Hyperpolarisabilities of the hydrogenic ground state and the static Kerr response of atomic hydrogen

1. The problem and its conventions

A plasma chamber holds a dilute gas of atomic hydrogen, and a static field makes the gas birefringent. In the static limit, where the frequency of the probing light tends to zero, the birefringence follows from the energy of one atom in a static field. This energy is derived below for a nucleus of charge Z with one electron. Hydrogen is the case Z = 1.

Atomic units are used until section 5. The field F points along z and the electron has charge −1, so

H = −(1/2)∇² − Z/r + Fz.

The polarisability α and the second hyperpolarisability γ are defined by

E(F) = E(0) − (1/2)αF² − (1/24)γF⁴ + …

The electronic quadrupole moment is Θ = −⟨r²P₂⟩, with P₂ = (3cos²θ − 1)/2. The dipole-dipole-quadrupole constant B is the zz,zz component defined by Θ = (1/2)BF² + …

An axial field gradient F′ = ∂F_z/∂z adds the interaction (1/2)F′r²P₂. By the Hellmann–Feynman theorem, the energy then contains the term −(1/4)BF²F′.

The results to be derived are

γ = 10665/(8Z¹⁰) and B = −213/(2Z⁸).

Scaling removes Z from the work. With r = ρ/Z, the Hamiltonian becomes Z² times that of Z = 1 in the field F/Z³. The coefficient of F⁴ in the energy therefore scales as Z²·Z⁻¹² = Z⁻¹⁰. The coefficient of F² in Θ scales as Z⁻²·Z⁻⁶ = Z⁻⁸. Both derivations set Z = 1.

2. Route A: polynomial corrections in spherical coordinates

The unperturbed state is ψ₀ = e^(−r)/√π with E₀ = −1/2. Write

ψ = ψ₀(1 + Ff + F²g + …), E = E₀ + E₂F² + E₄F⁴ + …

Odd powers are absent from E because reflecting z reverses F. Let ⟨h⟩ denote the mean of h over ψ₀², and choose ⟨f⟩ = ⟨g⟩ = 0, and likewise for all higher corrections.

Step A1. The operator. Since ∇ ln ψ₀ is minus the radial unit vector, (H₀ − E₀)(hψ₀) = ψ₀Lh with

Lh = −(1/2)∇²h + ∂h/∂r.

On a single power this gives

L(rᵏP_l) = {k rᵏ⁻¹ − (1/2)[k(k+1) − l(l+1)] rᵏ⁻²}P_l.

The first two orders of the Schrödinger equation are

Lf = −r cosθ,
Lg = −r cosθ f + E₂.

Step A2. First order. Matching powers for l = 1 gives

f = −(r + r²/2) cosθ.

The means needed are ⟨rⁿ⟩ = (n+2)!/2ⁿ⁺¹. Projecting the second-order equation on ψ₀ gives

E₂ = ⟨zf⟩ = −(1/3)(⟨r²⟩ + ⟨r³⟩/2) = −9/4,

so α = 9/2.

Step A3. Second order. With cos²θ = 1/3 + (2/3)P₂, the right-hand side of the equation for g splits into two parts:

l = 0: (1/3)(r² + r³/2) − 9/4,
l = 2: (2/3)(r² + r³/2)P₂.

Matching from the highest power down gives

g = c + (3/4)r² + (1/4)r³ + (1/24)r⁴ + [(5/8)r² + (5/12)r³ + (1/12)r⁴]P₂.

The condition ⟨g⟩ = 0 fixes c = −81/16.

Step A4. Fourth-order energy. The 2n+1 theorem says that corrections through order n determine the energy through order 2n+1, so f and g suffice. To see this here, let k be the third-order factor. Its equation is Lk = −zg + E₂f, and projecting the fourth-order equation on ψ₀ gives E₄ = ⟨zk⟩. Because Lf = −z and L is symmetric under the mean,

E₄ = −⟨(Lf)k⟩ = −⟨fLk⟩ = ⟨fzg⟩ − E₂⟨f²⟩.

The two means are

⟨f²⟩ = (1/3)(⟨r²⟩ + ⟨r³⟩ + ⟨r⁴⟩/4) = 43/8,
⟨fzg⟩ = −4329/64.

Hence

E₄ = −3555/64, and γ = −24E₄ = 10665/8 = 1333.125.

Step A5. Quadrupole moment. The mean of r²P₂ vanishes in ψ₀, so normalising ψ does not alter the F² term. That term is

⟨f²r²P₂⟩ + 2⟨g r²P₂⟩ = 24 + 29.25 = 53.25.

Since Θ is minus this mean, B/2 = −53.25 and B = −213/2.

3. Route B: separation in parabolic coordinates

Step B1. Separation. Let ξ = r + z and η = r − z. For a state independent of the azimuth, multiplying the Schrödinger equation by (ξ + η)/2 separates it. With ψ = u(ξ)v(η),

(ξu′)′ + (Eξ/2 − Fξ²/4 + β₁)u = 0,
(ηv′)′ + (Eη/2 + Fη²/4 + β₂)v = 0,
β₁ + β₂ = 1.

The equations for u and v differ by the sign of F, so one calculation serves both.

Step B2. Riccati form. Set E = −κ²/2, x = κξ, ε = F/κ³, β₁ = κb(ε) and u′/u = −κW(x), where u′ is the derivative with respect to ξ. Then

xW² − (xW)′ − x/4 − εx²/4 + b = 0.

The same equation with −ε holds for v, and the condition on β₁ + β₂ becomes

κ[b(ε) + b(−ε)] = 1.

Step B3. Expansion. Let W = 1/2 + εW₁ + ε²W₂ + … and b = 1/2 + εb₁ + ε²b₂ + … The first order reads

xW₁ − (xW₁)′ − x²/4 + b₁ = 0,

with the solution W₁ = 1/2 + x/4 and b₁ = 1/2. For n ≥ 2,

xWₙ − (xWₙ)′ + xSₙ + bₙ = 0, Sₙ = W₁Wₙ₋₁ + W₂Wₙ₋₂ + … + Wₙ₋₁W₁.

Adding a multiple of eˣ to xWₙ would make the correction to u grow as e^(x/2)/x, which is not normalisable. The polynomial solution is therefore the required one. If Sₙ has coefficients s_k and Wₙ has coefficients w_k, then

w_k = (k+2)w_(k+1) − s_k, bₙ = w₀.

This recursion gives

W₂ = −(18 + 7x + x²)/16, b₂ = −9/8,
W₃ = (178 + 71x + 13x² + x³)/32.

Multiplying the fourth-order equation by e⁻ˣ and integrating from 0 to ∞ removes W₄, because e⁻ˣ[xW₄ − (xW₄)′] is minus the derivative of e⁻ˣxW₄. Thus

b₄ = −∫₀^∞ e⁻ˣ x(2W₁W₃ + W₂²) dx = −5013/128.

Step B4. Energy. Odd orders cancel in b(ε) + b(−ε). With t = ε²,

1/κ = 1 − (9/4)t − (5013/64)t² + …

Squaring κ gives

E = −κ²/2 = −1/2 − (9/4)t − (5499/64)t² + …

The field obeys F² = tκ⁶ = t + 13.5t² + …, so t = F² − 13.5F⁴ + … Substitution gives the F⁴ coefficient

(9/4)·13.5 − 5499/64 = −3555/64.

This is E₄ of route A, and it gives the same γ.

Step B5. Quadrupole moment. In these coordinates r²P₂ = (ξ² + η² − 4ξη)/4, and the volume element is proportional to (ξ + η)dξdη. The weight times the polynomial is

(ξ² + η² − 4ξη)(ξ + η) = ξ³ + η³ − 3ξ²η − 3ξη².

Integrating −2W gives the density of the factor u through second order:

u² = e⁻ˣ(1 + εA + ε²C),
A = −x − x²/4,
C = (9/4)x + (15/16)x² + (7/24)x³ + (1/32)x⁴.

Its moments are ∫₀^∞ xⁿu² dx = n! + εaₙ + ε²cₙ, with

aₙ = −(n+1)! − (n+2)!/4,
cₙ = (9/4)(n+1)! + (15/16)(n+2)! + (7/24)(n+3)! + (1/32)(n+4)!.

For n = 0, 1, 2, 3 these are

aₙ: −3/2, −7/2, −12, −54;
cₙ: 6.625, 20.875, 93.5, 534.

The factor v has the same moments with −ε. In the integral of the cubic polynomial, the order ε⁰ vanishes, the order ε¹ cancels, and the coefficient of ε² is

2(c₃ + 6c₀ − a₀a₃) − 6(c₂ + 2c₁ − a₁a₂) = 426.

The normalising integral of ξ + η is 2 at lowest order, and r²P₂ carries the factor 1/4. To lowest order κ = 1 and ε = F, so ⟨r²P₂⟩ = (426/8)F² and

B = −2·426/8 = −213/2.

This agrees with route A.

4. What each route assumes

Both routes assume a non-relativistic, spinless electron, a fixed point nucleus and a uniform static field. Both give coefficients of a formal power series in F. The potential energy Fz has no lower bound, so the series is not claimed to represent a true bound state, and tunnelling is left out.

Route A assumes a non-degenerate unperturbed state, normalisable corrections and the normalisation ⟨f⟩ = ⟨g⟩ = 0. It uses the symmetry of L to obtain E₄ from f and g. It does not use separability in parabolic coordinates.

Route B assumes that the potential is a Coulomb term plus a uniform-field term, which makes the equation separate. It also assumes that u and v start from nodeless functions, so that W has a regular expansion. It does not use the energy formula of step A4 or an expansion in spherical harmonics.

5. Static limit of the dc Kerr response

Let a weak probe field f_p act together with the static field F. For this spherical state the energy depends on the total field strength alone. The second derivatives of −E with respect to the probe field, taken at f_p = 0, are

parallel to F: α + γF²/2,
perpendicular to F, where the squared strength is F² + f_p²: α + γF²/6.

Their difference is γF²/3. In SI units, take a gas of number density N with n² = 1 + Nα/ε₀ for each polarisation, and keep the first order in N. The birefringence is then

n_∥ − n_⊥ = NγF²/(6ε₀).

The parallel response rises three times as far above α as the perpendicular one, and the gap between them, which produces the birefringence, widens as the static field grows. The curves show the two second derivatives of −E at f_p = 0 against F, in atomic units and for Z = 1.

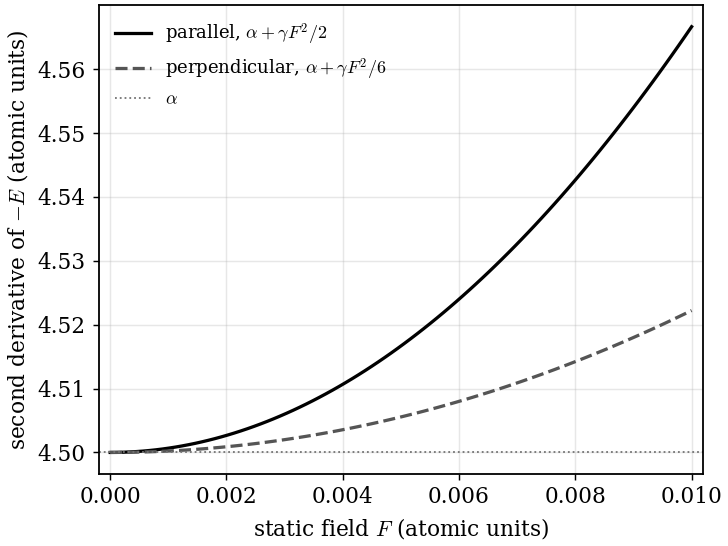

The Kerr coefficient is defined here as K = (n_∥ − n_⊥)/F² = Nγ/(6ε₀), without a factor of wavelength. One atomic unit of γ is e⁴a₀⁴/E_h³, where E_h is the Hartree energy, so for Z = 1

γ = 8.31 × 10⁻⁶² C⁴ m⁴ J⁻³.

For a given density of 10²¹ m⁻³ of ground-state atoms,

K = 1.56 × 10⁻³⁰ m² V⁻².

In a given static field of 10⁶ V/m, the birefringence of the gas is 1.56 × 10⁻¹⁸.